\section*{Exponential mode size at a small inverse-taper tip}

\subsection*{Result}

A core of area $A$ and index $n_1$ lies in an unbounded uniform cladding of index $n_0<n_1$. Both media are lossless, and guidance is weak, $n_1^2-n_0^2\ll n_0^2$. The tip is represented by the fundamental mode of its end cross-section, taken as invariant along the axis. With vacuum wavelength $\lambda$, $k_0=2\pi/\lambda$ and propagation constant $\beta$, the scalar field obeys
\begin{equation}
\left(\nabla_\perp^2+U\chi-g^2\right)\psi=0,\qquad U=k_0^2D,\quad D=n_1^2-n_0^2,\quad g^2=\beta^2-k_0^2n_0^2,
\label{eq:wave}
\end{equation}
where $\chi=1$ in the core and $0$ outside. The amplitude decay rate in the cladding is $g$, and the mode size is defined as $L=1/g$. The guiding strength is the pure number
\begin{equation}
s=UA=k_0^2(n_1^2-n_0^2)A .
\end{equation}

For a fixed core shape and $s\to0$,
\begin{equation}
g=\frac{2}{\ell}\,e^{-\gamma-2\pi/s}\,[1+O(s)],\qquad
\ln\ell=\frac1{A^2}\int_A\!\int_A\ln|\mathbf r-\mathbf r'|\,d^2r\,d^2r',
\label{eq:small}
\end{equation}
where $\gamma$ is Euler's constant. The relative size change per relative area change is
\begin{equation}
S_A=\frac{\partial\ln L}{\partial\ln A}=-\frac{2\pi}{s}+\frac12+O(s).
\label{eq:sens}
\end{equation}
The leading term is $-2\pi/[k_0^2(n_1^2-n_0^2)A]$. Its negative sign means that a smaller tip carries a larger mode. The term $\frac12$ comes from the length $\ell\propto A^{1/2}$ in front of the exponential.

For a circular core of radius $a$, let $V=a\sqrt U$, so that $s=\pi V^2$ and $2\pi/s=2/V^2$. With $w=ga$ and $u=\sqrt{V^2-w^2}$, the scalar model gives at every $V$
\begin{equation}
S_A=-\frac12\left[\frac{J_0(u)}{J_1(u)}\right]^2 .
\label{eq:exact}
\end{equation}

\subsection*{Dimensional analysis}

Equation \eqref{eq:wave} contains $g$, $U$ and $A$, whose dimensions are powers of length alone. Three quantities and one dimension leave two groups, so for a fixed shape
\begin{equation}
g\sqrt A=F(s).
\label{eq:dim}
\end{equation}
Wavelength and index contrast enter through $s$. Let $S_D$ and $S_\lambda$ be the logarithmic derivatives of $L$ with respect to $D$ and $\lambda$, the other parameters being held fixed; for $S_\lambda$ both indices are held fixed. Since $s\propto DA/\lambda^2$, equation \eqref{eq:dim} gives
\begin{equation}
S_D=S_A-\tfrac12,\qquad S_\lambda=1-2S_A .
\label{eq:relations}
\end{equation}
These relations hold for every fixed shape and every $s$ at which the mode exists. One calculated sensitivity therefore supplies the other two.

\subsection*{Small and large regimes}

For the circle, small $V$ is reached by reducing $a$ or $D$, or by increasing $\lambda$. Large $V$ is reached by the opposite changes, with $D\ll n_0^2$ retained. Let $j$ be the first positive zero of $J_0$, $j=2.4048$. The leading terms and corrections are

\begin{center}
\begin{tabular}{lll}
 & $V\to0$ & $V\to\infty$\\ \hline
$S_A$ & $-\dfrac2{V^2}+\dfrac12-\dfrac16\left(\dfrac V4\right)^2$ & $-\dfrac12\left(\dfrac jV\right)^2\left(1-\dfrac3V\right)$\\[\medskipamount]
$S_D$ & $-\dfrac2{V^2}-\dfrac16\left(\dfrac V4\right)^2$ & $-\dfrac12-\dfrac12\left(\dfrac jV\right)^2$\\[\medskipamount]
$S_\lambda$ & $\dfrac4{V^2}+\dfrac13\left(\dfrac V4\right)^2$ & $1+\dfrac{j^2}{V^2}$
\end{tabular}
\end{center}

The corresponding sizes are
\begin{equation}
L=\frac a2\exp\left(\gamma+\frac2{V^2}-\frac14-\frac16\left(\frac V4\right)^2+O(V^4)\right)\qquad(V\to0),
\label{eq:smallcircle}
\end{equation}
\begin{equation}
L=\frac1{\sqrt U}\left[1+\frac12\left(\frac jV\right)^2-\frac{j^2}{V^3}+O(V^{-4})\right]\qquad(V\to\infty).
\label{eq:large}
\end{equation}
In the large-core limit $L$ is the depth of the cladding tail, and the core radius is a separate length. In the small-core limit $L$ also sets the intensity-weighted root-mean-square radius,
\begin{equation}
r_{\rm rms}\sim\sqrt{\tfrac23}\,L .
\label{eq:rms}
\end{equation}

Eliminating $s$ between \eqref{eq:small} and \eqref{eq:sens} gives
\begin{equation}
S_A=\frac12-\ln\left(\frac{2}{e^{\gamma}}\frac L\ell\right)+O(s).
\end{equation}
Thus the size is exponential in $1/s$, while the sensitivity is logarithmic in the magnification $L/\ell$. At leading order, each further factor $e$ in magnification adds one to $|S_A|$.

Shape enters through $\ell$. For an ellipse with semi-axes $p$ and $q$,
\begin{equation}
\ell=\frac{p+q}{2}e^{-1/4}.
\label{eq:ellipse}
\end{equation}
If $p$ alone changes, the area sensitivity is $-2\pi/s+p/(p+q)+O(s)$. If $q$ alone changes, the correction is $q/(p+q)$ instead. For $p\ne q$ the choice of which semi-axis changes therefore affects the first correction and leaves the leading term unchanged.

\subsection*{Crossovers}

The two leading forms of $S_A$ have the same power of $V$ and a constant ratio, $j^2/4=1.45$, so they do not intersect. The leading forms of $S_D$ do intersect: $2/V^2=\frac12$ at $V=2$. Those of $S_\lambda$ intersect at the same point, $4/V^2=1$. At $V=2$ the first two terms of the small-core series for $S_A$ cancel, whereas \eqref{eq:exact} remains negative.

Two further crossovers follow from the full circular solution. The response is one to one, $|S_A|=1$, at $V=1.24$. Size and core radius are equal, $L=a$, at $V=1.75$. Below the first value a sufficiently small relative area error is magnified in the mode size; below the second the cladding decay length exceeds the core radius.

The plot below shows $S_A$ of a circular core against $V$, from the full result \eqref{eq:exact} and from one and two terms of the small-core series. At small $V$ the two-term form follows the full curve closely, while the leading term alone lies below it. Towards larger $V$ the two-term form departs upwards and changes sign at $V=2$, whereas the full curve stays negative.

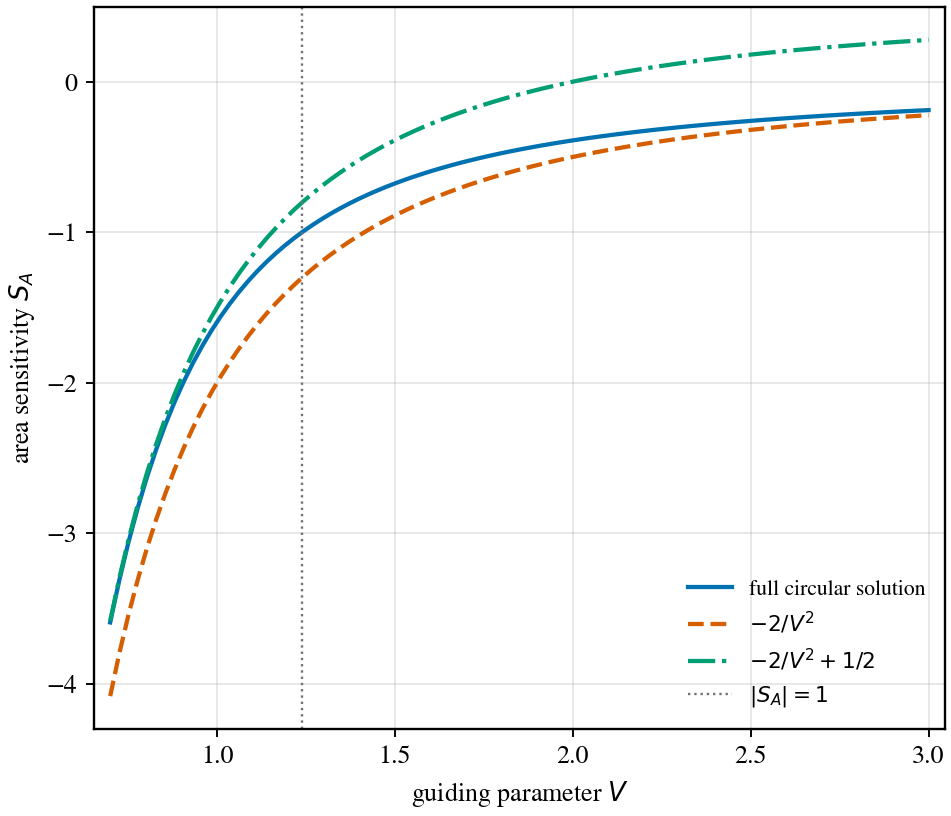

\subsection*{Numbers for a germanium-doped silica tip}

Consider a model germanium-doped silica core in silica at $\lambda=1310$ nm, with assumed indices $n_1=1.46$ and $n_0=1.45$. The results below belong to this model. Its crossover radii are

\begin{center}
\begin{tabular}{lll}
condition & $V$ & $a$ (nm)\\ \hline
$|S_A|=1$ & 1.24 & 1515\\
$L=a$ & 1.75 & 2136\\
$S_D$ and $S_\lambda$ asymptotes meet & 2 & 2444
\end{tabular}
\end{center}

For four circular tips, $L$ is found from the full mode condition. The column $L_0$ uses \eqref{eq:smallcircle} through the constant $-\frac14$; the last two columns use one and two terms of \eqref{eq:sens}.

\begin{center}
\begin{tabular}{rrrrrrr}
$a$ (nm) & $V$ & $L$ ($\mu$m) & $L_0$ ($\mu$m) & $S_A$ & $-2/V^2$ & $-2/V^2+\frac12$\\ \hline
800 & 0.655 & 58.8 & 59.1 & $-4.17$ & $-4.67$ & $-4.17$\\
1000 & 0.818 & 13.6 & 13.8 & $-2.52$ & $-2.99$ & $-2.49$\\
1200 & 0.982 & 6.41 & 6.63 & $-1.66$ & $-2.07$ & $-1.57$\\
1500 & 1.23 & 3.57 & 3.92 & $-1.02$ & $-1.33$ & $-0.828$
\end{tabular}
\end{center}

For the tip of radius 1000 nm, the other sensitivities are $S_D=-3.02$ and $S_\lambda=6.04$. A finite relative area change $\epsilon$ multiplies its size, in the small-core law \eqref{eq:small}, by
\begin{equation}
\frac{L(A+\epsilon A)}{L(A)}=(1+\epsilon)^{1/2}
\exp\left[-\frac{2\pi}{s}\frac{\epsilon}{1+\epsilon}\right][1+O(s)].
\label{eq:finite}
\end{equation}
For $\epsilon=-0.05$ this leading factor is 1.141, and the full mode condition gives 1.142. For $\epsilon=+0.05$ the two values are 0.8888 and 0.8873. The product of the two full factors is 1.0136; since it exceeds one, the logarithmic growth from the area loss exceeds the logarithmic reduction from the equal area gain.

To first order, a permitted relative size change $\tau$ allows an area error $|\delta A|/A=\tau/|S_A|$. With $\tau=0.1$ the tip of radius 1000 nm allows $|\delta A|/A=0.0397$.

\subsection*{Proof for a small core of any shape}

The decaying Green function of $-\nabla_\perp^2+g^2$ in the plane is $K_0(g|\mathbf r-\mathbf r'|)/(2\pi)$. Equation \eqref{eq:wave} is therefore equivalent to
\begin{equation}
\psi(\mathbf r)=\frac U{2\pi}\int_A K_0(g|\mathbf r-\mathbf r'|)\psi(\mathbf r')\,d^2r' .
\label{eq:integral}
\end{equation}
For small argument, $K_0(x)=\ln(2/x)-\gamma+O(x^2|\ln x|)$. Normalise the core average of $\psi$ to one and write $\psi=1+\phi$, so that $\phi$ has zero average.

Subtracting the core average of \eqref{eq:integral} removes the large constant $\ln(2/g)-\gamma$. What remains is a logarithmic integral multiplied by $s/(2\pi)$. After scaling lengths by $\sqrt A$, this integral is a bounded operation on bounded functions for the fixed shape. Hence $\phi=O(s)$, and its solution by iteration is a power series in $s$, apart from terms containing $Ag^2$.

The core average itself gives
\begin{equation}
1=\frac s{2\pi}\left[\ln\frac{2}{g}-\gamma-\ln\ell+O(s)\right].
\end{equation}
Solving for $g$ proves \eqref{eq:small}. The terms containing $Ag^2$ are exponentially small in $1/s$, and differentiation leaves them smaller than every power of $s$. Since $\ln\ell=\frac12\ln A+{\rm const}$ and $\partial(2\pi/s)/\partial\ln A=-2\pi/s$, differentiation of $\ln L=-\ln g$ proves \eqref{eq:sens}. The same substitution of $A(1+\epsilon)$ for $A$ gives \eqref{eq:finite}.

For the ellipse, the logarithmic potential of a uniform unit density is quadratic inside:
\begin{equation}
\Phi=\pi pq\left[\ln\frac{p+q}{2}-\frac12\right]
+\frac{\pi(qx^2+py^2)}{p+q}.
\end{equation}
The averages $\langle x^2\rangle=p^2/4$ and $\langle y^2\rangle=q^2/4$ make the average of the second term $\pi pq/4$. Division by $A=\pi pq$ proves \eqref{eq:ellipse}; setting $p=q=a$ gives the circular value $\ell=ae^{-1/4}$.

For \eqref{eq:rms}, the field in the limit $ga\to0$ is $K_0(gr)$ outside a core whose share of the norm tends to zero. With $x=gr$,
\begin{equation}
g^2r_{\rm rms}^2\to
\frac{\int_0^\infty x^3K_0(x)^2\,dx}{\int_0^\infty xK_0(x)^2\,dx}
=\frac{1/3}{1/2}=\frac23 .
\end{equation}

\subsection*{Proof for a circular core}

The field is proportional to $J_0(ur/a)$ inside and $K_0(wr/a)$ outside. Continuity of the field and its radial derivative gives
\begin{equation}
\frac{uJ_1(u)}{J_0(u)}=\frac{wK_1(w)}{K_0(w)},\qquad u^2+w^2=V^2,\qquad 0<u<j .
\label{eq:mode}
\end{equation}
Let $q_J=J_1(u)^2/J_0(u)^2$. Differentiating the first relation, with $K_1^2/K_0^2=q_Ju^2/w^2$, yields
\begin{equation}
u(1+q_J)\,du=w\left(\frac{q_Ju^2}{w^2}-1\right)dw .
\label{eq:differential}
\end{equation}
Substitution of $u\,du=V\,dV-w\,dw$ gives
\begin{equation}
\frac{d\ln w}{d\ln V}=1+\frac1{q_J}.
\end{equation}
At fixed $U$, $L=a/w$ with $a\propto V$ and $A\propto V^2$. Therefore $S_A=\frac12-\frac12(1+1/q_J)=-1/(2q_J)$, which is \eqref{eq:exact}.

The crossover values are unique. The derivative of $w$ with respect to $V$ is positive, and $K_1>K_0$ makes the right side of \eqref{eq:differential} positive for $dw>0$; hence $u$ also grows with $V$. Moreover,
\begin{equation}
\frac{J_1(u)}{J_0(u)}=2\sum_{m=1}^{\infty}\frac{u}{j_m^2-u^2},
\end{equation}
where $j_m$ are the positive zeros of $J_0$. Each term grows for $0<u<j_1=j$, so $|S_A|$ falls steadily as $V$ grows.

For small $V$, $w^2$ is exponentially small and $u$ may be replaced by $V$ in the power series
\begin{equation}
\frac{uJ_1(u)}{J_0(u)}=2\left(\frac u2\right)^2+\left(\frac u2\right)^4+\frac23\left(\frac u2\right)^6+O(u^8).
\end{equation}
The right side of \eqref{eq:mode} is $1/[\ln(2/w)-\gamma]$ apart from exponentially small terms. Taking reciprocals gives
\begin{equation}
\ln\frac2w-\gamma=\frac2{V^2}-\frac14-\frac16\left(\frac V4\right)^2+O(V^4),
\end{equation}
and hence \eqref{eq:smallcircle} and the small-$V$ entries.

For large $V$, put $\delta=j-u$. Bessel's equation at the zero $j$ gives $J_0(u)/J_1(u)=\delta-\delta^2/(2j)+O(\delta^3)$, while $wK_1(w)/K_0(w)=w+\frac12+O(1/w)$. Equation \eqref{eq:mode} then gives
\begin{equation}
u=j\left(1-\frac1V+O(V^{-2})\right),\qquad
\frac{J_0(u)}{J_1(u)}=\frac jV\left(1-\frac32\frac1V+O(V^{-2})\right).
\end{equation}
Squaring the second expression gives the large-$V$ entry for $S_A$, and \eqref{eq:relations} gives the other two. Finally, $w=\sqrt{V^2-u^2}=V-\frac12j^2/V+j^2/V^2+O(V^{-3})$, whose reciprocal multiplied by $a$ gives \eqref{eq:large}.